# When the simple formula for spin relaxation is good enough

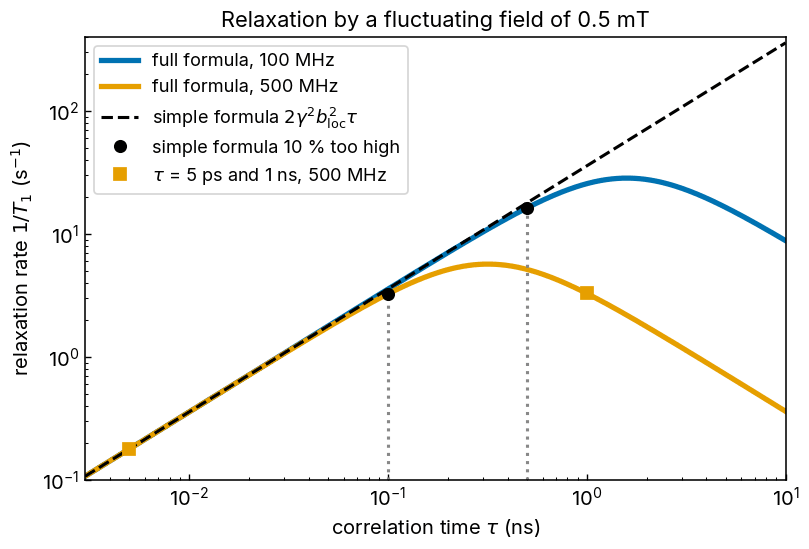

## Exercise

Proton spins in a liquid relax because molecular motion makes the local magnetic field fluctuate. The curves come from a model with two independent random field components perpendicular to the static field. Each has root-mean-square strength $b_{\rm loc}$ and keeps its value for about a correlation time $\tau$. The relaxation rate is $1/T_1$, $\gamma$ is the proton's gyromagnetic ratio, and the frequencies in the legend are Larmor frequencies $f$.

**a)** Use the two black points to find a single criterion for the simple formula to be at most 10 % too high. Apply it to a 200 MHz spectrometer.

**b)** A sample obeying this model, with the field strength of the figure, relaxes at 500 MHz at the rate marked by the right-hand orange square. Which correlation times are possible, and what would the simple formula return? How would a measurement at 100 MHz decide?

## Solution

**a)** Follow the dotted lines down to the time axis. The limits are about 0.1 ns at 500 MHz and 0.5 ns at 100 MHz. With $\omega=2\pi f$, both give the same product:

$$\omega\tau\approx2\pi\times0.5\times0.1=2\pi\times0.1\times0.5\approx0.31,$$

with frequencies in GHz and times in ns. The criterion is therefore $\omega\tau\lesssim0.3$: the fluctuating field must lose the memory of its earlier value within a small part of a Larmor period. In numbers, $\tau$ may be at most about one twentieth of that period. At 200 MHz, where the period is 5 ns, this means $\tau\lesssim0.25$ ns.

The full formula explains the common limit:

$$\frac1{T_1}=\frac{2\gamma^2b_{\rm loc}^2\tau}{1+\omega^2\tau^2}.$$

The simple formula omits the denominator, so it is too high by the fraction $\omega^2\tau^2$, here $0.31^2\approx0.10$. The field strength cancels from this comparison.

**b)** Go left from the square at constant height. The orange curve is met again almost exactly at its black point, so both 0.1 ns and 1 ns are possible. The dashed line crosses this height only once, near 0.09 ns. That is a fair estimate if the motion is fast, but about eleven times too short if it is slow.

Now compare the blue and orange curves above each candidate time. At the shorter one they nearly coincide; at the longer one blue is almost eight times higher. A rate that hardly changes between the two spectrometers therefore selects the fast motion, and with it the simple formula.

The range $\omega\tau\lesssim0.3$ belongs to this model. It ignores the precession of neighbouring spins, so the limit is not quantitative for relaxation between pairs of protons.